Dear colleague,

The field that fully polarises a half-filled Hubbard chain at zero temperature obeys $g\mu_B B_c=\sqrt{U^2+16t^2}-U$, and the magnetisation approaches saturation as the square root of $B_c-B$. To show you this, I first find the field below which a single reversed spin lowers the energy. I then prove from the Bethe ansatz that no finite density of reversed spins does so at a higher field, and I expand the energy in that density to obtain the magnetisation.

\paragraph{Premises.}
Take a ring with an even number $L$ of sites, one orbital per site and $L$ electrons, at zero temperature and in the limit $L\to\infty$. The field $B\ge0$ acts through the Zeeman term alone, and I call ``up'' the spin direction of lower Zeeman energy. With $h=g\mu_B B$, where $g>0$ is the $g$ factor and $\mu_B$ the Bohr magneton, the Hamiltonian is
\begin{equation}
\begin{aligned}
H&=H_0-\frac h2\,(N_\uparrow-N_\downarrow),\\
H_0&=-t\sum_{j,s}\bigl(c^\dagger_{js}c_{j+1,s}+c^\dagger_{j+1,s}c_{js}\bigr)+U\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow}.
\end{aligned}
\label{eq:H}
\end{equation}
Here $c^\dagger_{js}$ creates an electron of spin $s$ on site $j$, $\hat n_{js}=c^\dagger_{js}c_{js}$ and $N_s=\sum_j\hat n_{js}$. The hopping $t$ and the repulsion $U$ are positive, and wave numbers are measured in units of the inverse lattice spacing. I abbreviate
\begin{equation}
u=\frac{U}{4t},\qquad W=\sqrt{U^2+16t^2}.
\end{equation}

Since $H_0$ conserves $N_\uparrow$ and $N_\downarrow$, its states can be labelled by the density of reversed spins, $n=N_\downarrow/L$. The magnetisation divided by its saturation value is $m=1-2n$. Because $H_0$ is symmetric under reversal of all spins and $h\ge0$, it suffices to consider $0\le n\le1/2$. Let $f(n)$ be the lowest eigenvalue of $H_0$ per site at given $n$. Apart from the constant $-h/2$, the lowest energy per site in the field is
\begin{equation}
G(n)=f(n)+hn,
\label{eq:G}
\end{equation}
and the ground state is found by minimising $G$. The saturation field $h_c=g\mu_B B_c$ is the smallest $h$ for which the minimum lies at $n=0$.

\paragraph{An integral.}
For complex $\theta$ with $\operatorname{Im}\theta>0$ we shall need
\begin{equation}
\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{1}{\sin\theta-\sin k}=-\frac{i}{\cos\theta}.
\label{eq:int}
\end{equation}
To prove it, close the contour around a vertical strip of width $2\pi$ in the upper half of the $k$ plane. The two sides cancel by periodicity, and the integrand vanishes as $\operatorname{Im}k\to\infty$. Of the poles $k=\theta$ and $k=\pi-\theta$, taken modulo $2\pi$, the first lies in the strip and has residue $-1/\cos\theta$, which gives \eqref{eq:int}. For $\theta=\pi/2+i\eta$ we have $\sin\theta=\cosh\eta$, and the right side becomes $1/\sinh\eta$. Rescaling, and using $k\to-k$ to change the sign of the sine, we get for real $a>|b|$
\begin{equation}
\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{1}{a+b\sin k}=\frac{1}{\sqrt{a^2-b^2}}.
\label{eq:real}
\end{equation}

\paragraph{One reversed spin.}
With $c_{js}=L^{-1/2}\sum_k e^{ikj}c_{ks}$, the hopping term describes a band of energy $-2t\cos k$. In the polarised state $|F\rangle$ the up band is full and the down band is empty. The band energies sum to zero and no site is doubly occupied, so $H_0|F\rangle=0$ and $f(0)=0$.

The states with one reversed spin and total momentum $q$ relative to $|F\rangle$ have the form
\begin{equation}
|\psi\rangle=\sum_k\phi_k\,c^\dagger_{k+q,\downarrow}c_{k\uparrow}|F\rangle .
\end{equation}
Each term contains a down electron and a hole in the up band, with kinetic energy
\begin{equation}
D_q(k)=-2t\cos(k+q)+2t\cos k=4t\sin\frac q2\,\sin\Bigl(k+\frac q2\Bigr).
\end{equation}
The down electron costs the energy $U$ unless it sits on the site of the hole, as you see by writing
\begin{equation}
U\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow}=UN_\downarrow-U\sum_j(1-\hat n_{j\uparrow})\,\hat n_{j\downarrow}.
\end{equation}
For $N_\downarrow=1$ the last sum projects onto the states $c^\dagger_{j\downarrow}c_{j\uparrow}|F\rangle$. Their normalised combination of momentum $q$ is $L^{-1/2}\sum_je^{iqj}c^\dagger_{j\downarrow}c_{j\uparrow}|F\rangle$, whose amplitudes are $\phi_k=L^{-1/2}$ for every $k$. The projector therefore replaces $\phi_k$ by its average over $k$, and $H_0|\psi\rangle=E|\psi\rangle$ reads
\begin{equation}
\bigl[U+D_q(k)-E\bigr]\phi_k=\frac UL\sum_{k'}\phi_{k'} .
\end{equation}
Consider an energy $E$ below all the values $U+D_q(k)$. The bracket is then positive, so the sum on the right cannot vanish unless every $\phi_k$ does. Dividing by the bracket and summing over $k$ gives
\begin{equation}
1=\frac UL\sum_k\frac{1}{U+D_q(k)-E}.
\label{eq:secular}
\end{equation}
As $E$ rises from $-\infty$ to the smallest $U+D_q(k)$, the right side increases monotonically from zero to infinity. There is thus one root in this range, and it is the lowest level of momentum $q$. For $L\to\infty$ the sum becomes the integral \eqref{eq:real} with $a=U-E$ and $b=4t\sin(q/2)$. Equation \eqref{eq:secular} turns into $(U-E)^2-16t^2\sin^2(q/2)=U^2$, and the root with $U-E>0$ is
\begin{equation}
E(q)=U-\sqrt{U^2+16t^2\sin^2(q/2)} .
\label{eq:magnon}
\end{equation}
For $U>0$ it lies strictly below the edge $U-4t|\sin(q/2)|$ of the electron--hole continuum, so the condition $a>|b|$ is met and the electron is bound to the hole.

In the field, reversing one spin changes the energy by $E(q)+h$. The minimum over $q$ is at $q=\pi$, an allowed momentum because $L$ is even. The polarised state is therefore unstable for $h<h_1$, where
\begin{equation}
h_1=-E(\pi)=W-U.
\label{eq:h1}
\end{equation}
To identify $h_1$ with $h_c$, we must still exclude that many reversed spins together gain more energy per spin than a single one does.

\paragraph{A finite density of reversed spins.}
Here I use the Bethe-ansatz solution of Lieb and Wu as a known theorem. For $U>0$ and $L\to\infty$, the lowest state of $H_0$ at given particle numbers is described by non-negative densities $\rho(k)$ of charge momenta on $[-Q,Q]$ and $\sigma(\Lambda)$ of spin rapidities on $[-\Lambda_0,\Lambda_0]$. They obey
\begin{equation}
\begin{aligned}
\rho(k)&=\frac1{2\pi}+\cos k\int_{-\Lambda_0}^{\Lambda_0}a_1(\Lambda-\sin k)\,\sigma(\Lambda)\,d\Lambda,\\
\sigma(\Lambda)&=\int_{-Q}^{Q}a_1(\Lambda-\sin k)\,\rho(k)\,dk-\int_{-\Lambda_0}^{\Lambda_0}a_2(\Lambda-\Lambda')\,\sigma(\Lambda')\,d\Lambda',
\end{aligned}
\label{eq:LW}
\end{equation}
with the kernels
\begin{equation}
a_r(x)=\frac1\pi\,\frac{ru}{r^2u^2+x^2},\qquad r=1,2.
\end{equation}
The number of electrons per site is $\int\rho\,dk$, the density of reversed spins is $n=\int\sigma\,d\Lambda$, and the energy per site is $f=-2t\int\rho\cos k\,dk$.

The integral of $\cos k$ times a function of $\sin k$ over a full period vanishes. For $Q=\pi$ the first equation thus gives $\int\rho\,dk=1$, which is half filling. For the same reason the term of $\rho$ proportional to $\cos k$ drops out of the second equation. In the energy it is the constant $1/2\pi$ that drops out. We are left with
\begin{equation}
\sigma(\Lambda)=\sigma_0(\Lambda)-\int_{-\Lambda_0}^{\Lambda_0}a_2(\Lambda-\Lambda')\,\sigma(\Lambda')\,d\Lambda',
\label{eq:sigma}
\end{equation}
\begin{equation}
n=\int_{-\Lambda_0}^{\Lambda_0}\sigma\,d\Lambda,\qquad f=\int_{-\Lambda_0}^{\Lambda_0}\varepsilon\,\sigma\,d\Lambda,
\label{eq:nf}
\end{equation}
where
\begin{equation}
\begin{aligned}
\sigma_0(\Lambda)&=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,a_1(\Lambda-\sin k),\\
\varepsilon(\Lambda)&=-2t\int_{-\pi}^{\pi}dk\,\cos^2k\;a_1(\Lambda-\sin k).
\end{aligned}
\end{equation}

Both integrals follow from \eqref{eq:int}. Put $\Lambda+iu=\sin\theta$ with $\theta=p+i\eta$, $|p|<\pi/2$ and $\eta>0$. The real and imaginary parts are $\Lambda=\sin p\cosh\eta$ and $u=\cos p\sinh\eta$, from which
\begin{equation}
\operatorname{Re}\cos\theta=\cos p\cosh\eta=\sqrt{\cos^2p+u^2},\qquad \Lambda=\tan p\,\sqrt{\cos^2p+u^2}.
\end{equation}
The kernel is $a_1(\Lambda-\sin k)=-\pi^{-1}\operatorname{Im}(\sin\theta-\sin k)^{-1}$, and $d\theta/d\Lambda=1/\cos\theta$ at fixed $u$. Hence
\begin{equation}
\sigma_0=\frac1\pi\operatorname{Re}\frac1{\cos\theta}=\frac1\pi\,\frac{dp}{d\Lambda}.
\label{eq:sigma0}
\end{equation}
This is positive, so $p$ increases from $-\pi/2$ to $\pi/2$ as $\Lambda$ runs along the real axis. For $\varepsilon$, use
\begin{equation}
\frac{\cos^2k}{\sin\theta-\sin k}=\frac{\cos^2\theta}{\sin\theta-\sin k}+\sin\theta+\sin k .
\end{equation}
By \eqref{eq:int} its average over $k$ is $\sin\theta-i\cos\theta$, whose imaginary part is $u-\operatorname{Re}\cos\theta$. Therefore
\begin{equation}
\varepsilon=4t\,(u-\operatorname{Re}\cos\theta)=U-\sqrt{U^2+16t^2\cos^2p}.
\label{eq:eps}
\end{equation}
You will recognise \eqref{eq:magnon} with $q=\pi-2p$: each rapidity contributes the energy of one reversed spin.

\paragraph{The saturation field.}
Let $\nu(p)=\sigma\,d\Lambda/dp=\sigma/(\pi\sigma_0)$ be the density of rapidities in the variable $p$, and let $p_0$ correspond to $\Lambda_0$. Since $a_2$ and $\sigma$ are non-negative, \eqref{eq:sigma} implies $\sigma\le\sigma_0$, that is, $0\le\nu\le1/\pi$. Among such densities with total weight $n$, the second moment is smallest for the one that equals $1/\pi$ on $|p|\le\pi n/2$, because moving weight outwards increases $p^2$. Thus
\begin{equation}
\int_{-p_0}^{p_0}p^2\,\nu\,dp\ge\frac{\pi^2n^3}{12}.
\end{equation}
Next, $\sqrt{1-x}\le1-x/2$ for $0\le x\le1$, and $|\sin p|\ge2|p|/\pi$ for $|p|\le\pi/2$. These inequalities give
\begin{equation}
\varepsilon+h_1=W-\sqrt{W^2-16t^2\sin^2p}\;\ge\;\frac{8t^2}{W}\sin^2p\;\ge\;\frac{32t^2}{\pi^2W}\,p^2 .
\label{eq:epsbound}
\end{equation}
Multiplying by $\nu$, integrating over $p$ and inserting the result into \eqref{eq:G}, we obtain for every $n$
\begin{equation}
G(n)\ge(h-h_1)\,n+\frac{8t^2}{3W}\,n^3 .
\label{eq:bound}
\end{equation}
For $h\ge h_1$ every $n>0$ has $G(n)>0=G(0)$, so the chain is saturated. For $h<h_1$ we found the polarised state unstable. Hence $h_c=h_1$:
\begin{equation}
g\mu_B B_c=\sqrt{U^2+16t^2}-U=\frac{16t^2}{W+U}.
\label{eq:Bc}
\end{equation}
Below this field the minimising density has $G(n)\le G(0)=0$, and \eqref{eq:bound} then requires $n^2\le3W(h_c-h)/(8t^2)$. The magnetisation therefore reaches saturation without a jump.

\paragraph{The approach to saturation.}
Small $n$ implies small $\Lambda_0$. Indeed, $a_2(x)\le a_2(0)$ in \eqref{eq:sigma} gives $\sigma\ge\sigma_0-a_2(0)\,n$. If $\Lambda_0$ exceeds some fixed $\lambda>0$, integration over $[-\lambda,\lambda]$ yields $n\,[1+2\lambda a_2(0)]\ge\int_{-\lambda}^{\lambda}\sigma_0\,d\Lambda$, which keeps $n$ away from zero.

For small $\Lambda_0$ at fixed $U>0$, the integral term of \eqref{eq:sigma} is of order $\Lambda_0$ and its kernel is analytic. Iteration then converges and gives $n$ and $f$ as power series in $\Lambda_0$, with $n=2\sigma_0(0)\Lambda_0+\dots$ Inverting this series makes $f$ a power series in $n$, which may be differentiated term by term.

To find its first terms we need
\begin{equation}
\sigma_0(0)=\frac{1}{\pi\sqrt{1+u^2}}=\frac{4t}{\pi W},\qquad a_2(0)=\frac1{2\pi u}=\frac{2t}{\pi U}.
\end{equation}
Both $\sigma_0$ and $a_2$ are even, so across the occupied interval they differ from these values by terms of order $n^2$. Dividing \eqref{eq:sigma} by $\pi\sigma_0$ gives
\begin{equation}
\nu(p)=\frac1\pi\Bigl[1-\frac{W}{2U}\,n+O(n^3)\Bigr],
\end{equation}
and the normalisation $\int\nu\,dp=n$ fixes the end point,
\begin{equation}
p_0=\frac{\pi n}{2}\Bigl[1+\frac{W}{2U}\,n+O(n^2)\Bigr].
\end{equation}
The equality in \eqref{eq:epsbound} expands to $\varepsilon=-h_c+8t^2p^2/W+O(p^4)$. The mean of $p^2$ over a flat distribution on $[-p_0,p_0]$ is $p_0^2/3$, so
\begin{equation}
f(n)=-h_c\,n+\frac{2\pi^2t^2}{3W}\,n^3\Bigl(1+\frac WU\,n\Bigr)+O(n^5).
\end{equation}
Just below $h_c$ the minimum of $G$ lies at a small positive $n$, where $G'(n)=0$. This condition reads
\begin{equation}
h=-f'(n)=h_c-\frac{2\pi^2t^2}{W}\,n^2\Bigl(1+\frac{4W}{3U}\,n\Bigr)+O(n^4).
\label{eq:hn}
\end{equation}
Introduce the reduced distance from saturation and an amplitude,
\begin{equation}
\delta=1-\frac{B}{B_c},\qquad A=\frac{\sqrt{2Wh_c}}{\pi t}=\frac4\pi\sqrt{\frac{2W}{W+U}},
\label{eq:A}
\end{equation}
where the second form of $A$ uses \eqref{eq:Bc}. Equation \eqref{eq:hn} becomes $A^2\delta=4n^2[1+4Wn/(3U)+O(n^2)]$. Its square root is $A\sqrt\delta=2n[1+2Wn/(3U)+O(n^2)]$. Solving for $2n$ by one iteration and using $m=1-2n$, we arrive at
\begin{equation}
m=1-A\sqrt\delta+\frac{WA^2}{3U}\,\delta+O(\delta^{3/2}).
\label{eq:m}
\end{equation}
The differential susceptibility $dm/dB$ accordingly diverges as $A/(2B_c\sqrt\delta)$ just below $B_c$, and it is zero above. If you plot $(1-m)^2$ against $B$, the curve meets the axis at $B_c$ with slope $-A^2/B_c$. The term linear in $\delta$ is the fraction $WA\sqrt\delta/(3U)$ of the square-root term, so the square root dominates it for $\sqrt\delta\ll3U/(WA)$. Equations \eqref{eq:Bc} and \eqref{eq:m} hold under the premises used: the Hamiltonian \eqref{eq:H} with $U>0$, one electron per site, an infinite chain and zero temperature.

\paragraph{Weak and strong repulsion.}
Since $dh_c/dU=U/W-1<0$, the saturation field falls monotonically with $U$, starting from $4t$ as $U\to0$. At $U=0$ we can check this directly. Filling the two bands to the densities $n$ and $1-n$ gives $f=-(4t/\pi)\sin\pi n$, so $h=4t\cos\pi n$ and $h_c=4t$, in agreement with \eqref{eq:Bc}. The magnetisation of these free electrons is
\begin{equation}
m=1-\frac2\pi\arccos(1-\delta)=1-\frac{2\sqrt2}{\pi}\sqrt\delta+O(\delta^{3/2}).
\end{equation}
Its amplitude is half the value $4\sqrt2/\pi$ that \eqref{eq:A} approaches as $U\to0$. The limits $U\to0$ and $\delta\to0$ thus do not commute for the amplitude, in keeping with the window $\sqrt\delta\ll3U/(WA)$, which closes as $U\to0$.

For $U\gg t$, define $J=4t^2/U$. To leading order \eqref{eq:magnon} becomes $E(q)=-J(1-\cos q)$. This is the energy of one reversed spin in the spin-$1/2$ Heisenberg chain $J\sum_j(\mathbf S_j\cdot\mathbf S_{j+1}-1/4)$, where the two antiparallel bonds contribute $-J$ and the reversed spin hops to either neighbour with amplitude $J/2$. Expanding \eqref{eq:Bc} and \eqref{eq:A} gives
\begin{equation}
h_c=2J\Bigl[1-\frac{4t^2}{U^2}+O\Bigl(\frac{t^4}{U^4}\Bigr)\Bigr],\qquad A\to\frac4\pi .
\label{eq:strong}
\end{equation}

\paragraph{A stretched hydrogen chain.}
I model a chain of equally spaced hydrogen atoms by \eqref{eq:H}, with one orthonormal $1s$-like orbital and one electron per atom, and I represent the large bond length by $t\ll U$. The assumed parameters are $t=$~0.1~eV, $U=$~12~eV and $g=$~2, so the following numbers belong to this model.

Equation \eqref{eq:Bc} gives $h_c=$~6.665~meV, or $B_c=$~57.57~T. The exchange constant is $J=$~3.333~meV, and the estimate $2J/(g\mu_B)=$~57.59~T exceeds $B_c$ by 0.028 per cent, as the correction $4t^2/U^2$ in \eqref{eq:strong} predicts. The amplitude \eqref{eq:A} is $A=$~1.273.

For a point on the magnetisation curve, I choose $\Lambda_0=$~2.5, solve \eqref{eq:sigma} numerically with Simpson's rule, and evaluate \eqref{eq:nf} using \eqref{eq:sigma0} and \eqref{eq:eps}. The field follows from $h=-f'(n)$ by a central difference between two neighbouring values of $\Lambda_0$. The result is $n=$~0.0515 and $m=$~0.8969 at $B=$~57.17~T. At this field the square-root term of \eqref{eq:m} alone gives $m=$~0.8934, and adding the term linear in $\delta$ gives the closer value 0.8972. In this model chain, lowering the field by 0.40~T from saturation, which is 0.70 per cent of $B_c$, thus costs you 10.3 per cent of the magnetisation.

The magnetisation rises ever more steeply with the field and reaches $m=1$ at $B=B_c$, the right edge of the plot. The two curves show \eqref{eq:m} against $B/B_c$, without and with the term linear in $\delta$, for $t=$~0.1~eV and $U=$~12~eV. They merge at saturation, and you see that the numerical point at $B/B_c=$~0.9930 lies close to the upper curve, which includes the linear term.

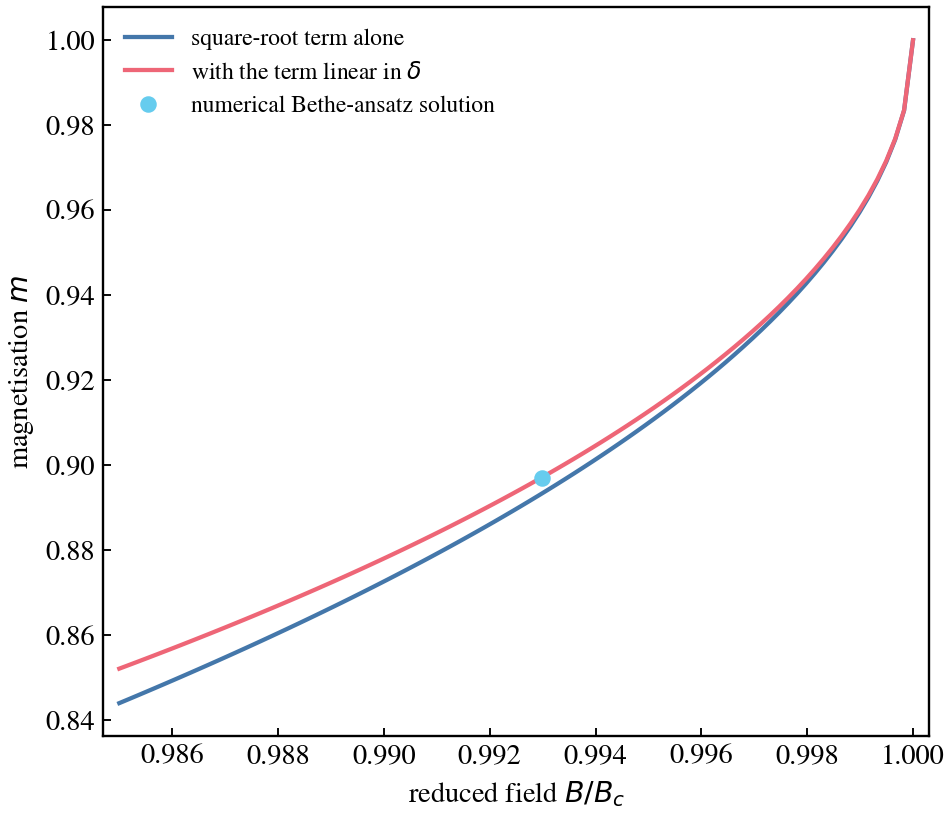

